Small reflection per strip: what the grating formulas leave out

A lossless grating of period p, equal to half a wavelength at the Bragg frequency f₀, is described by three short formulas. With reflection magnitude r per strip:

• N strips reflect an amplitude tanh(Nr) at f₀
• the full fractional stopband of a long grating is 2r/π
• the penetration depth is p/(2r)

All three assume r ≪ 1. This page shows where that assumption enters, derives the first correction to each formula, and evaluates it for a model of copper strips on lithium tantalate.

1. Conventions and premises

Fields vary as exp(−iωt), so a wave travelling to the right is exp(+ikx). Amplitudes a (to the right) and b (to the left) are normalised so that |a|² and |b|² are powers. A matrix is written [row 1; row 2].

The strips are identical, lossless, reciprocal and mirror-symmetric, and they couple no other wave. Each acts as a point scatterer in the middle of its period. Any phase it adds to the transmitted wave is counted in the mean speed v under the grating. The transmission of a strip is then t = √(1 − r²). Energy conservation makes the reflection imaginary relative to it: i s r, with s = +1 or −1.

The phase per period is θ = 2πfp/v = πf/f₀, with f₀ = v/(2p). Both v and r are taken as independent of frequency across the stopband.

"Penetration depth" means the distance over which |a|² + |b|², sampled once per period at f₀, falls by a factor e in a long grating. Section 5 treats a second definition, based on delay.

2. One period

Let (a, b) be the amplitudes at the left boundary of a period and (a′, b′) those at the right boundary. Seen from the boundaries, the strip has reflection ρ = i s r exp(iθ) and transmission τ = t exp(iθ), so

b = ρa + τb′
a′ = τa + ρb′

Solving for (a′, b′) and using τ² − ρ² = exp(2iθ) gives (a′, b′) = M(a, b) with

M = (1/t) [exp(iθ), i s r; −i s r, exp(−iθ)]

The determinant of M is 1 and its trace is 2 cos θ / t. No smallness of r has been used.

3. Where the assumption enters

Near the Bragg frequency write θ = π + ε, so that ε = π(f − f₀)/f₀. Expand M to first order in r and ε:

−M ≈ I + G, with G = [iε, −i s r; i s r, −iε]

The minus sign is the half-wave phase advance of each period. The coupled-mode description removes it and lets the remaining envelopes vary continuously along x:

p d(a, b)/dx = G(a, b)

This is the step in question. It replaces −M by exp(G), and the two matrices agree to first order in r and ε.

The short formulas follow from G² = (r² − ε²) I:

• The envelopes vary as exp(±√(r² − ε²) x/p). They grow or decay for |ε| < r, which is a full fractional width 2r/π.
• At ε = 0 the amplitude decays by exp(−r) per period and the power by exp(−2r), so the depth is p/(2r).
• At ε = 0, exp(NG) = cosh(Nr) I + sinh(Nr) G/r. With no wave entering from the far end, the reflected amplitude is −i s tanh(Nr).

4. Dropping the assumption

Keep the full matrix M.

Stopband. The eigenvalues of M are exp(±iqp), where cos(qp) = cos θ / √(1 − r²). The wavenumber q is complex when |cos θ| > √(1 − r²), that is, when |sin θ| < r. Around θ = π the edges lie at θ = π ± arcsin r. Dividing the distance between them by π gives

Δf/f₀ = (2/π) arcsin r = (2r/π)(1 + r²/6 + …)

Penetration depth. At ε = 0 the full matrix is −M = (I + G)/√(1 − r²). The eigenvalues of G are ±r, so those of −M are

(1 ± r)/√(1 − r²) = exp(±μ), with μ = artanh r

The power falls by exp(−2μ) per period, and therefore

L = p/(2 artanh r) = (p/(2r))(1 − r²/3 + …)

Finite grating. Since cosh μ = 1/t and sinh μ = r/t, the N-th power is (−M)ᴺ = cosh(Nμ) I + sinh(Nμ) G/r. The reflected amplitude has magnitude

|Γ| = tanh(N artanh r) = tanh(Nr) + (Nr³/3)/cosh²(Nr) + …

where the expansion is in r² at fixed Nr.

Check by hand with two strips. At f₀ the round trip between the strips has phase 2π, so summing the echoes gives

|Γ| = r + r(1 − r²)/(1 + r²) = 2r/(1 + r²)

This equals tanh(2 artanh r). Its expansion starts 2r − 2r³, while tanh(2r) starts 2r − 8r³/3. The difference, 2r³/3, is the correction Nr³/3 for N = 2.

Signs. The full stopband is wider than the short formula says, the field penetrates less deeply, and a finite grating reflects more.

Can a redefined r absorb the correction? No single value does so for both width and depth. The short formulas give (Δf/f₀)(L/p) = 1/π, whatever r is. The full ones give

(Δf/f₀)(L/p) = (1/π)(arcsin r / artanh r) = (1/π)(1 − r²/6 + …)

If r is fitted to the stopband width with the short formula, the depth p/(2r) computed from that fit is still too large by the fraction r²/6, to leading order. The remedy is to invert the full width, r = sin(πΔf/(2f₀)), and then use L = p/(2 artanh r).

5. The delay depth and its reference plane

A long grating can also be replaced by an ideal mirror at the distance that gives the same phase slope. Let Γ = exp(iψ) be the reflection of a semi-infinite grating, referred to the left boundary of its first period. Adding one more period in front leaves Γ unchanged:

Γ = ρ + τ²Γ/(1 − ρΓ)

Inserting ρ and τ turns this into

Γ² + (2s sin θ / r) Γ + 1 = 0

Inside the stopband the two roots have modulus 1, and cos ψ = −s sin θ / r. The root that joins the finite-grating result −i s at θ = π has sin ψ = −s there. Differentiating at that point gives dψ/dθ = 1/r.

A mirror at distance D adds the phase 2πf(2D)/v = 2θD/p, so dψ/dθ = 2D/p and

D = p/(2r)

Under the stated premises this holds for any r between 0 and 1, with D counted from half a period before the centre of the first strip. Counted from that centre, the mirror lies at

D′ = p/(2r) − p/2 = (p/(2r))(1 − r)

The change of plane is a relative correction of first order in r, whereas the decay depth L changes in second order. 

6. Size for copper strips on lithium tantalate

The Bragg frequency is 800 MHz. The model takes an assumed mean wave speed of 4000 m/s and an assumed reflection magnitude r = 0.1 per copper strip. The results below belong to this model and are not measured properties of the two materials. The period is p = v/(2f₀) = 2.50 µm.

Full stopband width
  short formula: 50.93 MHz
  full formula: 51.01 MHz
  first correction: +84.9 kHz, or +0.167 %

Penetration depth L
  short formula: 12.50 µm
  full formula: 12.46 µm
  first correction: −41.7 nm, or −0.333 %

Reflected amplitude of 10 strips at f₀
  short formula: 0.7616
  full formula: 0.7630
  first correction: +0.00140

In all three cases the first correction reproduces the difference between the full and short formulas to within 2 %.

The equivalent mirror lies 12.50 µm behind the start of the first period, but 11.25 µm behind the centre of the first strip. This shift of p/2 is 30 times the first correction to L. 

7. When to use the full formulas

Depth. The ratio of the full depth to the short one is r/artanh r. It falls steadily as r grows, because artanh r / r = 1 + r²/3 + r⁴/5 + … has positive coefficients. The short formula overstates the depth, and the shortfall of the full value reaches 1 % of the short one at r = 0.173. The model grating has a smaller r than this.

Reflected amplitude. With u = Nr, the first correction is (r²/3) u/cosh²u. It vanishes for u → 0 and for u → ∞, and it peaks where 2u tanh u = 1, at u = 0.772. Its largest value over all u is 0.149 r². In a long grating the reflected amplitude thus loses its sensitivity to the assumption, while the width and the depth keep their relative corrections r²/6 and −r²/3.

The stopband width climbs above its short formula and the penetration depth drops further below its own as r grows, while the reflected amplitude stays close to the short result throughout. Each curve is the ratio of the full formula to the short one against r, with the number of strips held at N = 10 for the reflected amplitude.

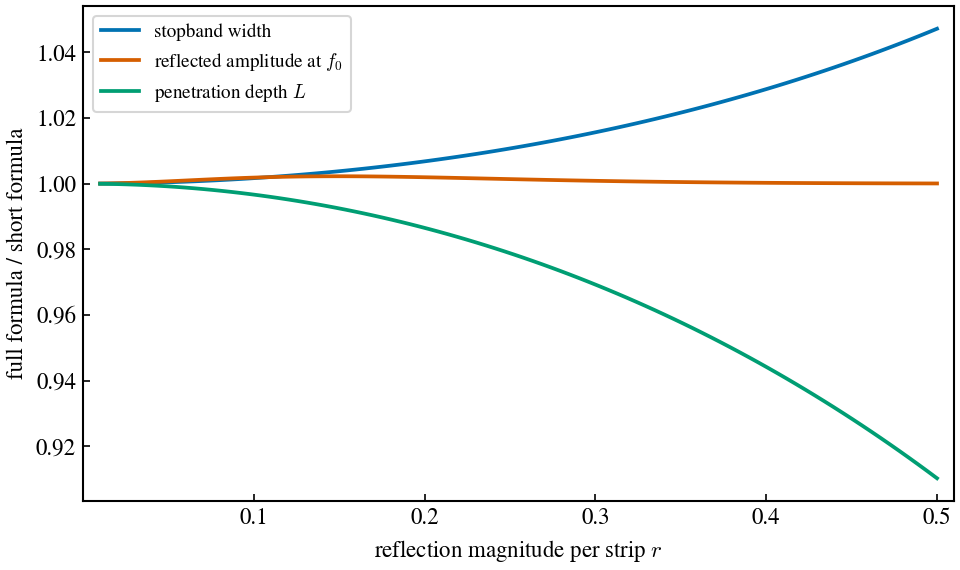

Summary of replacements, under the premises of section 1:

  stopband edges: r → arcsin r
  decay and reflected amplitude at f₀: r → artanh r
  delay depth from the start of the first period: r unchanged